APPENDIX A. Counting passages in the weak-coupling Airy probability

The attempt in Section A.2 is wrong: it treats the Airy probability of a curve crossing as the probability of one passage and arrives at twice the correct thermal rate. Its false equations carry the label W. Equations labelled A hold under the premises of Section A.1.

A.1 Model and conventions

A coordinate x with mass μ and momentum p moves on two diabatic potentials, 1 for the reactant and 2 for the product:

U₁(x) = E_X − F₁x,   U₂(x) = E_X − F₂x.   (A1)

They cross at x = 0 with energy E_X. The forces F₁ and F₂ are constant, non-zero and unequal, and each may have either sign. A constant coupling V, taken real and positive, connects the two states.

There are four premises. The diabats are linear at all energies, so energy integrals run over the whole real axis. Probabilities and rates are taken to order V², the order of the golden rule. The motion along x is free of friction. The reactant has a Boltzmann distribution at temperature T, normalised by a partition function Z_R that is supplied separately.

With β = 1/(k_BT), the abbreviations are

F = √|F₁F₂|,   ΔF = |F₁ − F₂|,   ε = E − E_X,
ε₀ = [ħ²F⁴/(2μΔF²)]^(1/3),   C = [2μ/(ħ²FΔF)]^(1/3),
z = ε/ε₀,   s = βε₀.   (A2)

Here ε₀ is an energy, C is an inverse energy, and z and s are pure numbers. Collecting powers gives an identity in which F cancels:

C²√ε₀ = √(2μ)/(ħΔF).   (A3)

A collision is the whole motion at one energy: approach along diabat 1, reflection at the turning point, and retreat. A passage is one transit through x = 0. For ε > 0 a classical collision contains two passages, one in each direction, both at the speed v = √(2ε/μ).

Let N(E) be the probability that one collision ends on diabat 2. The rate constant k is the thermal flux of collisions weighted by N. It is expressed through a reduced rate J, which has the dimension of inverse time:

J ≡ kZ_R exp(βE_X) = (1/(2πħ)) ∫ N(E) exp(−βε) dε.   (A4)

The reference for J is the golden rule with classical nuclei. It assigns the transition rate (2πV²/ħ) δ(U₁ − U₂) to each point of phase space. Averaging with the measure dx dp/(2πħ) gives

J_cl = (V²/ħ²) ∬ exp[−β(p²/(2μ) + U₁ − E_X)] δ(U₁ − U₂) dx dp
     = [V²/(ħ²ΔF)] √(2πμ/β).   (A5)

The delta function supplies 1/ΔF and the momentum integral supplies √(2πμ/β). That integral covers both signs of p, so (A5) includes both directions of transit without any separate count of passages. The thermal tunnelling factor is defined as κ = J/J_cl, the ratio of the two rate constants formed with the same Z_R.

Two further results, both derived in Section A.5, are the weak-coupling Airy probability

P(E) = 4π²V²C² Ai²(−z)
     = 4π²V² [2μ/(ħ²FΔF)]^(2/3) Ai²{−(E − E_X)[2μΔF²/(ħ²F⁴)]^(1/3)}   (A6)

and the integral

I(s) ≡ ∫ Ai²(−z) exp(−sz) dz = exp(s³/12)/(2√(πs)),   s > 0.   (A7)

Ai is the solution of Ai″(y) = y Ai(y) that decays as y → +∞, normalised by Ai(y) = (1/(2π)) ∫ cos(t³/3 + yt) dt.

A.2 The wrong attempt

Step 1. Take the Airy probability (A6) as the quantum description of the transition at the crossing.

Step 2 (wrong). Argue that the system meets the crossing twice, and that it changes state with probability P each time. It ends on diabat 2 if it hops on the way in and stays on the way out, or if it stays on the way in and hops on the way out. Add the two histories and keep the order V²:

N_w = P(1 − P) + (1 − P)P → 2P.   (W1, wrong)

Step 3. Insert N_w into (A4), change the variable from ε to z, and use (A7):

J_w = (1/(2πħ)) · 8π²V²C²ε₀ I(s)
    = (2√π V²/ħ) C²√ε₀ β^(−1/2) exp(s³/12).

The identity (A3) turns this into

J_w = 2 [V²/(ħ²ΔF)] √(2πμ/β) exp(s³/12).   (W2, wrong)

Step 4. Divide by the classical rate (A5), and write out s³ = β³ħ²F₁²F₂²/(2μΔF²):

κ_w = 2 exp[β³ħ²F₁²F₂²/(24μΔF²)].   (W3, wrong)

A.3 The symptom

The tunnelling factor fails the classical limit. At fixed forces, s tends to zero when μ → ∞ at fixed temperature, and also when T → ∞ at fixed mass. In this limit the quantum energy scale ε₀ vanishes in comparison with k_BT. By the correspondence principle the golden-rule rate must then approach its classical form (A5), so that κ → 1. Equation (W3) gives κ_w → 2.

The excess cannot be assigned to tunnelling. Energies below the crossing correspond to y = −z > 0, and their share of the thermal integral is

f(s) = [1/I(s)] ∫₀^∞ Ai²(y) exp(sy) dy.

This share is the same for N = P and for N = 2P. Since y Ai² − Ai′² is an antiderivative of Ai², the integral in the numerator tends to Ai′(0)² as s → 0. With (A7),

f(s) ≃ 2√(πs) Ai′(0)² → 0.   (A8)

The contribution from below the crossing vanishes while the factor 2 remains. The fault must therefore be present at energies above the crossing, where passages can be counted along a classical trajectory.

For one passage, put x = vτ, with τ the time measured from the crossing. The gap between the diabats has magnitude ΔF v|τ|, and its accumulated phase is ΔF vτ²/(2ħ), up to sign. First-order time-dependent perturbation theory and the Fresnel integral give the weak-coupling Landau–Zener probability of a single passage:

P_LZ = (V²/ħ²) |∫ exp[iΔF vτ²/(2ħ)] dτ|²
     = 2πV²/(ħvΔF) = πV²C²/√z.   (A9)

The last form follows from (A3). Two passages, added without their relative phase, give N = 2P_LZ for ε > 0 and N = 0 for ε < 0. Inserting this into (A4) gives

(1/(2πħ)) ∫₀^∞ 2P_LZ exp(−βε) dε
   = [2V²/(ħ²ΔF)] √(μ/2) √(π/β) = J_cl.   (A10)

The phase-space average (A5) is thus the thermal rate of two Landau–Zener passages per collision. This fixes the standard against which the Airy probability is to be compared.

For large z the Airy function has the asymptotic form

Ai(−z) ≃ π^(−1/2) z^(−1/4) sin(θ + π/4),   θ = (2/3) z^(3/2).

Dividing (A6) by (A9) then gives

P/P_LZ = 4π√z Ai²(−z) ≃ 4 sin²(θ + π/4) = 2(1 + sin 2θ).   (A11)

The ratio oscillates between 0 and 4 with period π in θ. Its mean over one period is

⟨P/P_LZ⟩ → 2   as z → ∞.   (A12)

The same mean can be taken with the full Airy function, over the interval of θ from (n − 1/4)π to (n + 3/4)π. Quadrature gives 1.983 for n = 1 and 1.9997 for n = 10. For the attempt, the ratio N_w/P_LZ has the means 3.965 and 3.9995 on the same intervals. The attempt thus counts four passages in a collision that contains two.

A.4 The faulty line

The faulty line is (W1). Steps 3 and 4 are correct operations on a false input.

The rule of adding the two histories, hop then stay and stay then hop, requires the probability of a single passage as its argument. Applied to P_LZ it gives 2P_LZ at order V², which by (A10) is the correct classical result. The Airy probability is a different kind of quantity: by (A12), its average is already 2P_LZ. It belongs to the complete collision, and the line that replaces (W1) is

N(E) = P(E).   (A13)

A.5 The mended derivation

The derivation starts from the stationary states, so that the number of passages follows from the calculation.

Stationary states. In the momentum representation x = iħ d/dp. The uncoupled Schrödinger equation on diabat j, with j = 1 or 2, is of first order:

[p²/(2μ) − iħF_j d/dp] φ_j(p) = ε φ_j(p).

Its solution is

φ_j(p) = (2πħ|F_j|)^(−1/2) exp[i(εp − p³/(6μ))/(ħF_j)].   (A14)

In the overlap of two such states on the same diabat the cubic phases cancel. The remaining integral over p equals 2πħ|F_j| δ(ε − ε′), so the prefactor in (A14) normalises the states to δ(ε − ε′).

Probability per collision. On diabat 1 the momentum changes at the constant rate F₁. A collision therefore sweeps once through the whole p axis, with the turning point at p = 0. The probability current along that axis has magnitude |F₁||φ₁|² = 1/(2πħ), and this is the number of complete collisions per unit time carried by the state φ₁.

For energy-normalised final states, the golden rule gives (2π/ħ)V²|S|² transitions per unit time, where S = ∫ φ₂* φ₁ dp is the overlap at equal energies. Dividing the number of transitions by the number of collisions gives

N(E) = 4π²V²|S|².   (A15)

The overlap. Since |1/F₁ − 1/F₂| = ΔF/F² for either relative sign of the forces, (A14) leads to

S = (1/(2πħF)) ∫ exp[±iΦ(p)] dp,
Φ(p) = [ΔF/(ħF²)] [εp − p³/(6μ)].   (A16)

The sign in the exponent is that of 1/F₁ − 1/F₂. It drops out, because Φ is odd in p and the sine part of the integral cancels. Substitute p = p₀t with p₀ = √(2με₀) = (2μħF²/ΔF)^(1/3). The phase becomes Φ = zt − t³/3, and the integral representation of Ai gives

S = [p₀/(ħF)] Ai(−z) = C Ai(−z).   (A17)

Equations (A15) and (A17) give N = 4π²V²C² Ai²(−z). This proves both (A6) and (A13), at energies above and below the crossing.

The two passages. For z > 0 the phase zt − t³/3 is stationary at t = ±√z, that is, at p = ±μv. These are the momenta of the two transits through x = 0. At these points the phase equals ±θ and its second derivative equals ∓2√z. For large z the method of stationary phase gives their contributions to ∫ exp(iΦ) dt as √π z^(−1/4) exp[±i(θ − π/4)]. The amplitude 2πVS equals VC times this integral, so with (A9)

2πVS ≃ √P_LZ {exp[i(θ − π/4)] + exp[−i(θ − π/4)]}.   (A18)

Each stationary point supplies the amplitude of one Landau–Zener passage. The square of (A18) is 2P_LZ + 2P_LZ sin 2θ, in agreement with (A11). The first term is the sum over the two histories that (W1) adds a second time. The second term is their interference, which the average over oscillations removes.

The Boltzmann integral. Put w(y) = Ai²(y), so that I(s) = ∫ w(y) exp(sy) dy. Differentiating w three times and using the Airy equation gives

w‴ = 4y w′ + 2w.

Multiply by exp(sy) and integrate by parts. For s > 0 the boundary terms vanish: the exponential suppresses them as y → −∞, and w decays faster than any exponential as y → +∞. The left side becomes −s³I. The integral of y w′ exp(sy) becomes −I − s dI/ds. Hence

4s dI/ds = (s³ − 2) I,   so that   I(s) = c₀ s^(−1/2) exp(s³/12).   (A19)

The constant c₀ follows from the divergence of I as s → 0, which comes from large positive z. There

Ai²(−z) = (1 + sin 2θ)/(2π√z) + O(z⁻²).

The remainder is integrable at infinity. The oscillating term also gives a bounded integral, because dz/√z = dθ/z makes it an integral of sin 2θ with a weight that decreases monotonically to zero. The divergent part is the integral of the mean,

∫₀^∞ exp(−sz) dz/(2π√z) = 1/(2√(πs)).

Thus c₀ = 1/(2√π), which proves (A7). The prefactor of the thermal rate is fixed by the same average over oscillations that counts the passages in (A12).

The rate. Inserting N = P into (A4) and using (A7) and (A3) gives

J = (2π/ħ) V²C²ε₀ I(s)
  = [V²/(ħ²ΔF)] √(2πμ/β) exp(s³/12).   (A20)

The Boltzmann integral of the Airy probability is therefore the classical Landau–Zener golden-rule rate multiplied by

κ = exp(s³/12) = exp[β³ħ²F₁²F₂²/(24μΔF²)].   (A21)

This factor exceeds 1 at each finite temperature and tends to 1 as s → 0, as the classical limit requires. The rate constant is k = κJ_cl exp(−βE_X)/Z_R, valid for linear diabats, constant coupling, order V², frictionless motion and a thermal reactant.

A.6 Size of the error for a model of the triplet-to-singlet crossing of SiH₂

Let diabat 1 be the triplet and diabat 2 the singlet. The model coordinate is the symmetric bend, with the silicon atom held fixed and the bond lengths frozen. Each hydrogen atom moves through an arc length x, so μ = 2m_H. With m_H = 1.008 amu this gives μ = 2.016 amu.

The forces are assumed to be F₁ = −0.5 eV/Å and F₂ = −1.5 eV/Å, and the spin–orbit coupling is assumed to be V = 3 meV. All numbers below rest on these assumed parameters and are results of the model, not properties of the molecule.

The three triplet sublevels are taken as degenerate, with constant couplings V_m to the singlet. One linear combination of them then couples with the strength V = √(Σ|V_m|²), and the two orthogonal combinations are uncoupled. The two-state treatment applies to the coupled combination, while Z_R counts all three sublevels. Neither Z_R nor E_X is needed for J or κ.

The parameters give F = 0.866 eV/Å, ΔF = 1 eV/Å and ε₀ = 83.5 meV. At the crossing energy the transition probability per collision is P = 0.00481, for which the attempt gives 0.00962. The largest value of P lies at the first maximum of Ai²(−z), at z = 1.019 or ε = 85.1 meV. It is P_max = 0.0110, for which the attempt gives 0.0219.

Keeping the quadratic term in (W1) would not repair the attempt. The ratio of 2P(1 − P) to P is 2(1 − P), which in this model takes its smallest value, about 1.98 , where P = P_max.

The tunnelling factors from (A21) and (W3) are as follows.

T (K) | s | κ, correct | κ_w, wrong
300 | 3.23 | 16.7 | 33.3
400 | 2.42 | 3.28 | 6.55
600 | 1.62 | 1.42 | 2.84
1000 | 0.970 | 1.08 | 2.16
1500 | 0.646 | 1.02 | 2.05

The reduced rates from (A5), (A20) and (W2), in units of inverse seconds, are as follows.

T (K) | J_cl, classical | J, correct | J_w, wrong
300 | 1.21 × 10¹¹ | 2.02 × 10¹² | 4.03 × 10¹²
400 | 1.40 × 10¹¹ | 4.58 × 10¹¹ | 9.16 × 10¹¹
600 | 1.71 × 10¹¹ | 2.43 × 10¹¹ | 4.87 × 10¹¹
1000 | 2.21 × 10¹¹ | 2.38 × 10¹¹ | 4.77 × 10¹¹
1500 | 2.71 × 10¹¹ | 2.77 × 10¹¹ | 5.54 × 10¹¹

At each temperature the wrong rate is twice the correct one, so the triplet lifetime 1/k against this crossing is halved. At 1500 K the quantum correction raises the rate by 2.3 per cent above the classical value, whereas the attempt reports an increase of 105 per cent.

The spurious factor equals the true tunnelling factor when s³ = 12 ln 2. This happens at the temperature

T₂ = ε₀/[k_B (12 ln 2)^(1/3)] = 479 K.   (A22)

Since κ decreases with temperature, above T₂ the miscount changes the rate by a larger factor than the whole quantum correction does.

The correct tunnelling factor (A21) is compared with the wrong one (W3) in the figure, from 300 K to 1500 K, for the model value ε₀ = 83.5 meV. On the logarithmic axis the constant factor 2 is a constant distance between the curves, and at T₂ it equals the height of κ above the classical limit. As the temperature rises, κ falls towards 1, whereas κ_w levels off at 2.

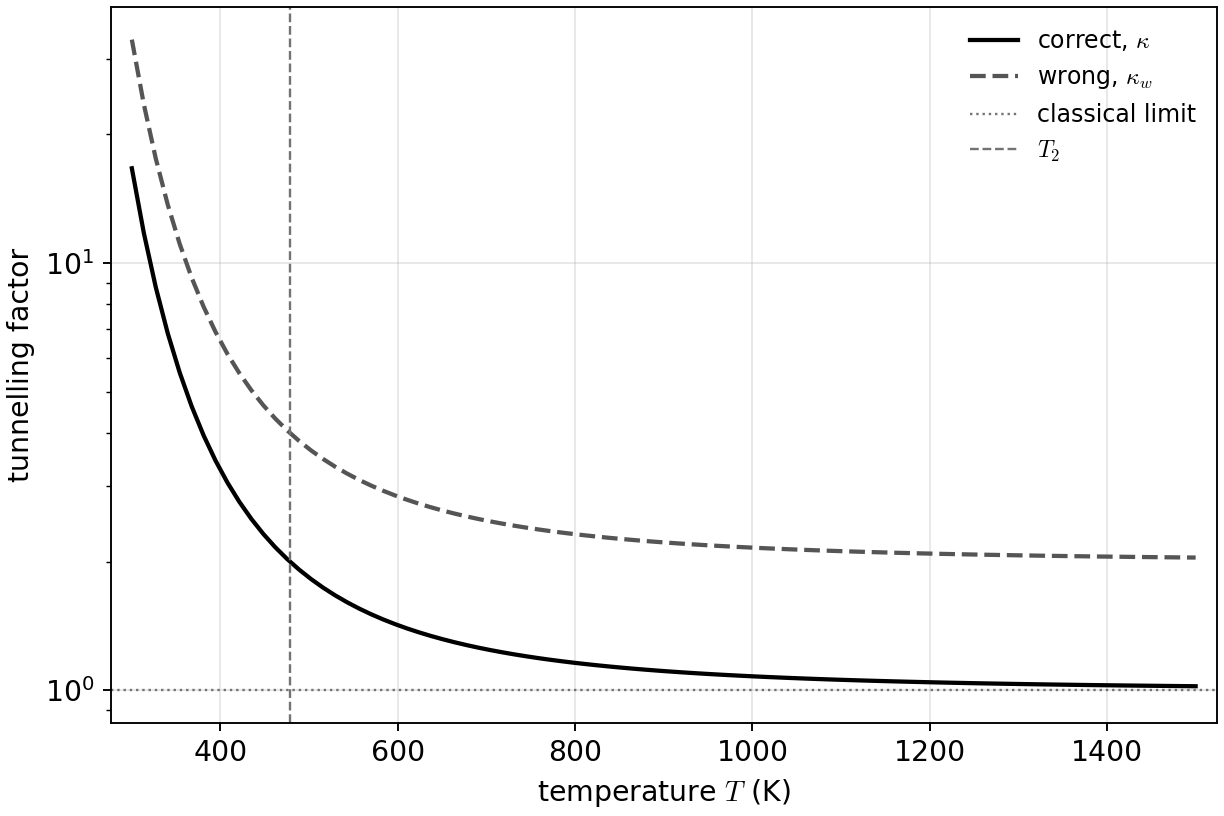

The slope of an Arrhenius plot does not reveal the error, because a constant factor drops out of a logarithmic derivative. Both (A20) and (W2) give

−d ln J/dβ = 1/(2β) − β²ε₀³/4.   (A23)

By (A4) this is the mean of ε over the collisions that change state. At 600 K it equals −28.7 meV in both calculations, the negative sign placing the mean below the crossing.

The error does pass into V or E_X when either is fitted alone to an absolute rate. Because k is proportional to V², fitting (W2) to the correct rate of the model with E_X and Z_R held fixed returns V/√2 = 2.12 meV in place of 3 meV, which is 29 per cent too small. If V and Z_R are held fixed and the crossing energy is fitted instead, E_X comes out too high by k_BT ln 2, which is 35.8 meV at 600 K.